\section*{The cell and the claim}

\textbf{Student.} With equal inverters and equal node capacitances, exchanging the two nodes is a symmetry of an SRAM latch, so no trajectory crosses the diagonal $V_1=V_2$. An 8T cell hangs the gate of its read port on one node and breaks that symmetry. Why can't the line between the stored states then fold back on itself?

\textbf{Lecturer.} Because of the signs of two derivatives. Fix the model first. Two cross-coupled inverters drive nodes 1 and 2, voltages are measured from ground, and the supply $V_{DD}$ is constant. The write transistors carry no current. The read-port gate draws no direct current and acts as a constant capacitance $C_g$ from node 1 to a fixed potential. Each node has a constant capacitance $C$ besides, so $C_1=C+C_g$ and $C_2=C$. If $I_i$ is the net current into node $i$,
\begin{equation}
\dot V_i=F_i(V_1,V_2)=\frac{I_i(V_1,V_2)}{C_i},\qquad i=1,2.
\end{equation}
Write the Jacobian, whose entries depend on the voltages, as
\begin{equation}
J=\left(\frac{\partial F_i}{\partial V_j}\right)=\begin{pmatrix}-a_1&-b_1\\-b_2&-a_2\end{pmatrix}.
\end{equation}
The inverter driving node $i$ has output conductance $g_{oi}=-\partial I_i/\partial V_i=C_ia_i$ and transconductance $g_{mi}=-\partial I_i/\partial V_j=C_ib_i$, where $j\ne i$. Let $Q$ be the square $0\le V_1,V_2\le V_{DD}$, and let $F$ be continuously differentiable on a neighbourhood of it. There are three premises.

(P1) On $Q$, $\partial F_1/\partial V_2<0$ and $\partial F_2/\partial V_1<0$; that is, $b_1,b_2>0$.

(P2) On the edges of $Q$ the field points strictly inward, so a trajectory that starts in $Q$ stays there.

(P3) $Q$ contains three equilibria and no others: the asymptotically stable stored states $A$ and $B$, and a saddle $S$ with one positive and one negative eigenvalue. Compared with $S$, state $A$ has higher $V_1$ and lower $V_2$, and $B$ the reverse.

The basins of $A$ and $B$ are disjoint and open in $Q$. The separatrix $\Sigma$ is what remains of $Q$ when both are removed. I claim that $\Sigma$ is the graph $V_2=h(V_1)$ of a continuous, strictly increasing function on an interval, and hence a nondecreasing curve.

\textbf{Student.} Why should you need (P3)? I expected the signs to do the work.

\textbf{Lecturer.} The signs do not count equilibria. A third stable state would put its whole basin into $\Sigma$, which would then contain an open set and be no curve. For later use, the eigenvalues at the saddle are
\begin{equation}\label{eq:eig}
\lambda_\pm=\frac{-a_1-a_2\pm D}{2},\qquad D=\sqrt{(a_1-a_2)^2+4b_1b_2},
\end{equation}
with all coefficients taken at $S$. By (P1), $D>|a_1-a_2|$, and by (P3), $\lambda_-<0<\lambda_+$.

\section*{First route: comparing two trajectories}

\textbf{Lecturer.} Write $P\succeq R$ if state $P$ has $V_1$ at least as high and $V_2$ at least as low as state $R$, and $P\succ R$ if the two also differ. Thus $A\succ S\succ B$. Start two copies of the cell at $P$ and $R$ and follow their difference,
\begin{equation}
z=\begin{pmatrix}u\\w\end{pmatrix},\qquad u=V_1^P-V_1^R,\qquad w=V_2^R-V_2^P.
\end{equation}
The order $P\succeq R$ means $u,w\ge0$.

\textbf{Student.} If you linearise now, you will have proved something about neighbouring states. Mine may be a whole supply voltage apart.

\textbf{Lecturer.} No linearisation is needed. The square is convex, so the segment between the two states lies in it. The difference of $F$ between its ends is the integral of the derivative along it. With a bar for the average over that segment at time $t$,
\begin{equation}\label{eq:diff}
\dot z=M(t)z,\qquad M=\begin{pmatrix}-\bar a_1&\bar b_1\\ \bar b_2&-\bar a_2\end{pmatrix}.
\end{equation}
The reversed sign in the definition of $w$ has made both off-diagonal entries positive.

\textbf{Student.} The diagonal entries can be negative. Couldn't they drag $u$ through zero?

\textbf{Lecturer.} Choose a constant $k$ larger than $a_1$ and $a_2$ throughout $Q$. Then $N=M+k\mathbf{1}$ has positive entries, and $e^{kt}z$ obeys the linear equation with matrix $N$. Iterating its integral form gives
\begin{equation}\label{eq:series}
e^{kt}z(t)=z(0)+\int_0^t N(t_1)z(0)\,dt_1+\int_0^t\!\int_0^{t_1}N(t_1)N(t_2)z(0)\,dt_2\,dt_1+\cdots
\end{equation}
If $K$ bounds the norm of $N$, the term of order $n$ is bounded by $|z(0)|(Kt)^n/n!$, so the series converges. When $z(0)$ is nonnegative and nonzero, every term is nonnegative and the first integral has both components positive. Therefore
\begin{equation}\label{eq:order}
P\succ R\quad\Longrightarrow\quad V_1^P(t)>V_1^R(t),\quad V_2^P(t)<V_2^R(t)\qquad(t>0).
\end{equation}
The flow preserves the order.

\textbf{Student.} That doesn't tell me where anything ends up. A point of $\Sigma$ might circulate for ever.

\textbf{Lecturer.} Follow one trajectory that is not an equilibrium. By the chain rule, the vector $(F_1,-F_2)$ obeys an equation of the form \eqref{eq:diff}, with the coefficients taken on the trajectory. If $F_1F_2\le0$ at some instant, this vector or its negative is nonnegative and nonzero, and by \eqref{eq:series} both rates keep fixed signs afterwards. Otherwise $F_1F_2>0$ at all times, and neither rate changes sign. In both cases the two voltages are eventually monotonic. They are bounded by (P2), so they converge, and the limit of a trajectory is an equilibrium. Hence $\Sigma$ consists of the states that tend to $S$.

\textbf{Student.} Then let two ordered states both tend to $S$. Their difference stays positive and shrinks to zero, and \eqref{eq:order} has no objection.

\textbf{Lecturer.} The saddle has one. In that case $M(t)$ tends to its value $M_S$ at $S$. This matrix differs from $J$ by the reversal of one axis, so its eigenvalues are \eqref{eq:eig}. Multiplying out shows that
\begin{equation}\label{eq:left}
\ell M_S=\lambda_+\ell,\qquad \ell=(\ell_1,\ell_2)=\left(b_2,\ \frac{a_1-a_2+D}{2}\right),
\end{equation}
and both components of $\ell$ are positive. At late times each component of $\ell M(t)$ therefore exceeds the corresponding component of $\lambda_+\ell/2$. Since $u,w>0$,
\begin{equation}
\frac{d}{dt}(\ell z)\ge\frac{\lambda_+}{2}\,\ell z>0 .
\end{equation}
So $\ell z$ grows without bound, which contradicts $z\to0$. No two points of $\Sigma$ are ordered. Two distinct points are unordered when one has both the higher $V_1$ and the higher $V_2$, so
\begin{equation}\label{eq:mono}
(V_1^P-V_1^R)(V_2^P-V_2^R)>0\qquad\text{for distinct }P,R\in\Sigma .
\end{equation}
Thus $\Sigma$ is the graph of a strictly increasing function $h$.

\textbf{Student.} A scatter of isolated points can satisfy \eqref{eq:mono}. You promised a curve.

\textbf{Lecturer.} Suppose $P\succ R$ with $R$ in $\Sigma$. The limit of $P$ is $\succeq S$, and we have just excluded $S$ itself, so $P$ tends to $A$. Likewise a state below a point of $\Sigma$ in the order tends to $B$.

Now $\Sigma$ has more than one point, because a square with one point removed is connected and cannot be split into two open basins. Take two of its points, and the rectangle that has them as lower left and upper right corners. Draw a vertical segment across the rectangle at any intermediate $V_1$, with $V_1$ plotted horizontally. Its bottom end lies directly to the right of the first point and tends to $A$. Its top end lies directly to the left of the second and tends to $B$. Two disjoint open sets cannot cover this connected segment, so it meets $\Sigma$. The domain of $h$ is therefore an interval. Finally, $\Sigma$ is closed and bounded, and a function with a compact graph is continuous. That completes the first proof.

\section*{Second route: following the tangent}

\textbf{Student.} I would like to see the curve constructed, without comparing two cells.

\textbf{Lecturer.} Then set aside everything from the first route, and add one premise.

(P4) On $Q$, $a_1+a_2>0$.

Positive output conductances are sufficient for it. The Poincar\'e--Bendixson theorem applies to a planar trajectory confined to a compact set with finitely many equilibria. Its limit set is an equilibrium, a closed orbit, or a set of equilibria joined by trajectories. A limit set containing $A$ or $B$ is that point alone, by asymptotic stability, so the third possibility requires a loop from $S$ back to $S$. A closed orbit or such a loop would enclose a region $\Omega$ in $Q$, with the field tangent to its boundary. With $n$ the outward normal, the divergence theorem would give
\begin{equation}
0=\oint_{\partial\Omega}F\cdot n\,ds=-\iint_\Omega(a_1+a_2)\,dV_1\,dV_2<0 .
\end{equation}
So every trajectory tends to an equilibrium, and $\Sigma$ is the set of states in $Q$ that tend to $S$. By the stable manifold theorem, this set consists of $S$ and two trajectories. They arrive from opposite sides and join into a continuously differentiable curve, tangent at $S$ to the eigenvector of $\lambda_-$.

\textbf{Student.} There are two eigenvectors. Why should the stable one be the one that rises?

\textbf{Lecturer.} A vertical vector is no eigenvector, since $b_1\ne0$, so write an eigenvector as $(1,m)$. The two rows of the eigenvalue equation are $\lambda=-a_1-b_1m$ and $\lambda m=-b_2-a_2m$. Eliminating $\lambda$,
\begin{equation}\label{eq:quad}
b_1m^2+(a_1-a_2)m-b_2=0 .
\end{equation}
The product of the roots is $-b_2/b_1<0$, so one is positive and one negative. Since $\lambda$ decreases as $m$ increases, the positive root belongs to $\lambda_-$. The slope of $\Sigma$ at the saddle is
\begin{equation}\label{eq:slope}
m_s=\frac{a_2-a_1+D}{2b_1}>0 .
\end{equation}

\textbf{Student.} That is one point. Away from it the conductances change, and the curve could turn over.

\textbf{Lecturer.} Each branch is a trajectory, so its tangent is the nonzero velocity $(F_1,F_2)$, which obeys $\dot F=JF$. Let $\theta$ be the angle of the tangent line, measured counterclockwise from the $V_1$ axis and followed continuously. Then
\begin{equation}\label{eq:angle}
\dot\theta=\frac{F_1\dot F_2-F_2\dot F_1}{F_1^2+F_2^2}
=-b_2\cos^2\theta+(a_1-a_2)\sin\theta\cos\theta+b_1\sin^2\theta .
\end{equation}
At a horizontal or vertical tangent the term with $a_1-a_2$ drops out:
\begin{equation}\label{eq:ends}
\dot\theta\big|_{\theta=0}=-b_2<0,\qquad \dot\theta\big|_{\theta=\pi/2}=b_1>0 .
\end{equation}

\textbf{Student.} Those signs push the angle out of the interval from $0$ to $\pi/2$. Isn't that the opposite of what you want?

\textbf{Lecturer.} They forbid entry, and we know where the angle finishes. As $t\to\infty$ it tends to $\arctan m_s$, inside the interval. Had it ever been outside the open interval, there would be a last instant at which it equalled $0$ or $\pi/2$, after which it stayed inside. That requires $\dot\theta\ge0$ at $0$ or $\dot\theta\le0$ at $\pi/2$, and \eqref{eq:ends} excludes both. So $0<\theta<\pi/2$ along both branches, and
\begin{equation}\label{eq:result}
0<\frac{dh}{dV_1}<\infty\qquad\text{on all of }\Sigma .
\end{equation}

\textbf{Student.} Could a branch stop in the middle of the square?

\textbf{Lecturer.} Run it backward in time. Both voltages move monotonically away from $S$, so if it stayed in $Q$ it would converge to another equilibrium. That cannot be $A$ or $B$, because no trajectory emerges from a stable equilibrium. The branch therefore reaches an edge and leaves. It cannot come back, since in forward time that would be a trajectory leaving $Q$, against (P2). So $\Sigma$ is a single rising curve from edge to edge, which completes the second proof.

\section*{The loaded cell}

\textbf{Student.} I haven't seen a cell that meets all four premises, or what the read port changes.

\textbf{Lecturer.} Take a model with identical inverters, of output conductance $G>0$ and midpoint gain $\gamma>1$. With $x=2V_1/V_{DD}-1$ and $y=2V_2/V_{DD}-1$, assume $I_1=-\tfrac12GV_{DD}(x+\tanh\gamma y)$, and the same with $x$ and $y$ exchanged for $I_2$. Putting $\tau=C/G$ and $r=C_1/C_2$,
\begin{equation}
\tau\dot x=-\frac{x+\tanh\gamma y}{r},\qquad \tau\dot y=-(y+\tanh\gamma x).
\end{equation}
The coefficients are
\begin{equation}
a_1=\frac{1}{r\tau},\quad a_2=\frac1\tau,\quad b_1=\frac{\gamma}{r\tau\cosh^2\gamma y},\quad b_2=\frac{\gamma}{\tau\cosh^2\gamma x},
\end{equation}
so (P1) and (P4) hold. (P2) follows from $|\tanh|<1$. Equilibria satisfy $y=-\tanh\gamma x$ and $x=\tanh(\gamma\tanh\gamma x)$. The last right-hand side is odd, bounded and strictly concave for $x>0$, with slope $\gamma^2>1$ at zero. Hence there are three equilibria: the origin and $\pm(x_*,-x_*)$, where $x_*=\tanh\gamma x_*>0$. At the origin $\det J=(1-\gamma^2)/(r\tau^2)<0$, which makes it a saddle. At the other two, concavity gives $\gamma/\cosh^2\gamma x_*<1$, so the determinant is positive and the trace negative. They are stable, and (P3) holds.

The equilibria do not depend on $r$, but the slope does. Equations \eqref{eq:quad} and \eqref{eq:slope} become
\begin{equation}
\gamma m^2+(1-r)m-\gamma r=0,\qquad m_s=\frac{r-1+\sqrt{(r-1)^2+4\gamma^2r}}{2\gamma}.
\end{equation}
For $r>1$ the quadratic equals $(1-r)\sqrt r<0$ at $m=\sqrt r$ and $r(r-1)(\gamma-1)>0$ at $m=r$. Therefore $\sqrt r<m_s<r$: the load makes the separatrix steeper than the diagonal at the saddle.

For a supply of 0.8~V, assume $C=0.5$~fF, $C_g=0.2$~fF, $\gamma=3$ and $\tau=20$~ps. This model stores the levels 798~mV and 2.04~mV, and has $r=1.40$, $m_s=1.25$ and $1/\lambda_+=11.9$~ps.

\textbf{Student.} Does the first route agree with that slope?

\textbf{Lecturer.} For displacements $\delta V_1,\delta V_2$ from $S$ in the linearised flow, the growing amplitude is $\ell z=\ell_1\delta V_1-\ell_2\delta V_2$. It vanishes on a line of slope $\ell_1/\ell_2$. Since $(D+a_1-a_2)(D-a_1+a_2)=4b_1b_2$, equations \eqref{eq:left} and \eqref{eq:slope} give $\ell_1/\ell_2=m_s$. In deciding the outcome near the saddle, a voltage offset on the loaded node thus counts 1.25 times as much as one on the other node. A charge placed there counts $m_s/r=0.894$ times as much.

The two weights start from 1 in the symmetric cell and part as the load grows: the slope $m_s$ rises between its bounds $\sqrt r$ and $r$, while $m_s/r$ falls. The plot shows them against $r$ at fixed $\gamma=3$, with our cell marked at $r=1.40$. Near the saddle, a heavier load makes a voltage offset on node 1 count for more, and a charge placed there for less, relative to the same on node 2.

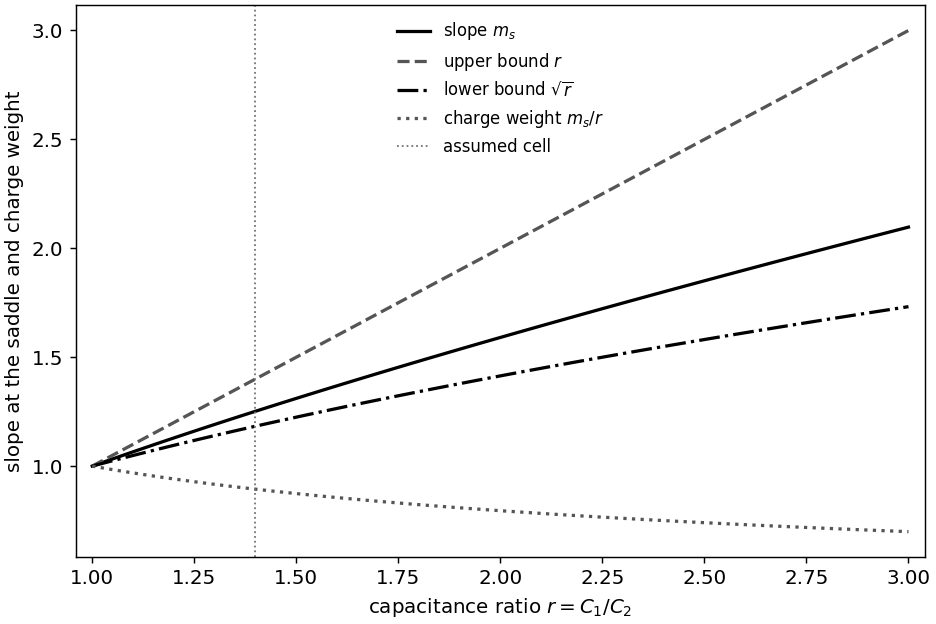

\section*{What each route assumes}

\textbf{Student.} The second proof needed an extra premise. Is it simply the weaker one?

\textbf{Lecturer.} They use the premises differently. In the first route, preservation of order needs (P1) throughout a convex region containing both trajectories, and nothing about equilibria. It survives any prescribed injected currents common to both copies while they remain in $Q$, because those cancel in \eqref{eq:diff}. The step from order to curve needs a time-independent field, (P2), and (P3) including the arrangement $A\succ S\succ B$. No sign of $a_1$ or $a_2$ enters.

That route gives a continuous curve and says which side goes to which state. It also gives a single threshold for upset. Suppose that suddenly removing some charge from node 1 sends the cell to $B$. Removing more, with the state still in $Q$, gives a state lower in the order. Its limit is $\preceq B$, so it too ends at $B$.

The second route needs the signs in (P1) along $\Sigma$ and nowhere else, and does not use the arrangement of the equilibria. It needs a time-independent field, (P2), the rest of (P3), and (P4) to exclude loops, together with the Poincar\'e--Bendixson and stable manifold theorems. It gives a differentiable curve and its slope at the saddle, but compares no trajectories off that curve. Both routes need the state to consist of two voltages, which is where the treatment of the read port as a capacitance to a fixed potential enters.

\textbf{Student.} And both put the signs on the rates. A capacitance $C_c$ between the nodes mixes the two currents. Doesn't that spoil them?

\textbf{Lecturer.} The node equations become $(C_i+C_c)\dot V_i-C_c\dot V_j=I_i$. Solving for the rates and differentiating, with $\Delta=C_1C_2+C_c(C_1+C_2)$,
\begin{equation}
b_1=\frac{(C_2+C_c)g_{m1}+C_cg_{o2}}{\Delta},\qquad a_1=\frac{(C_2+C_c)g_{o1}+C_cg_{m2}}{\Delta},
\end{equation}
and likewise with the indices exchanged. With positive transconductances and output conductances, (P1) and (P4) still hold. Provided that cell also meets (P2) and (P3), both proofs apply, and its separatrix is a strictly increasing curve.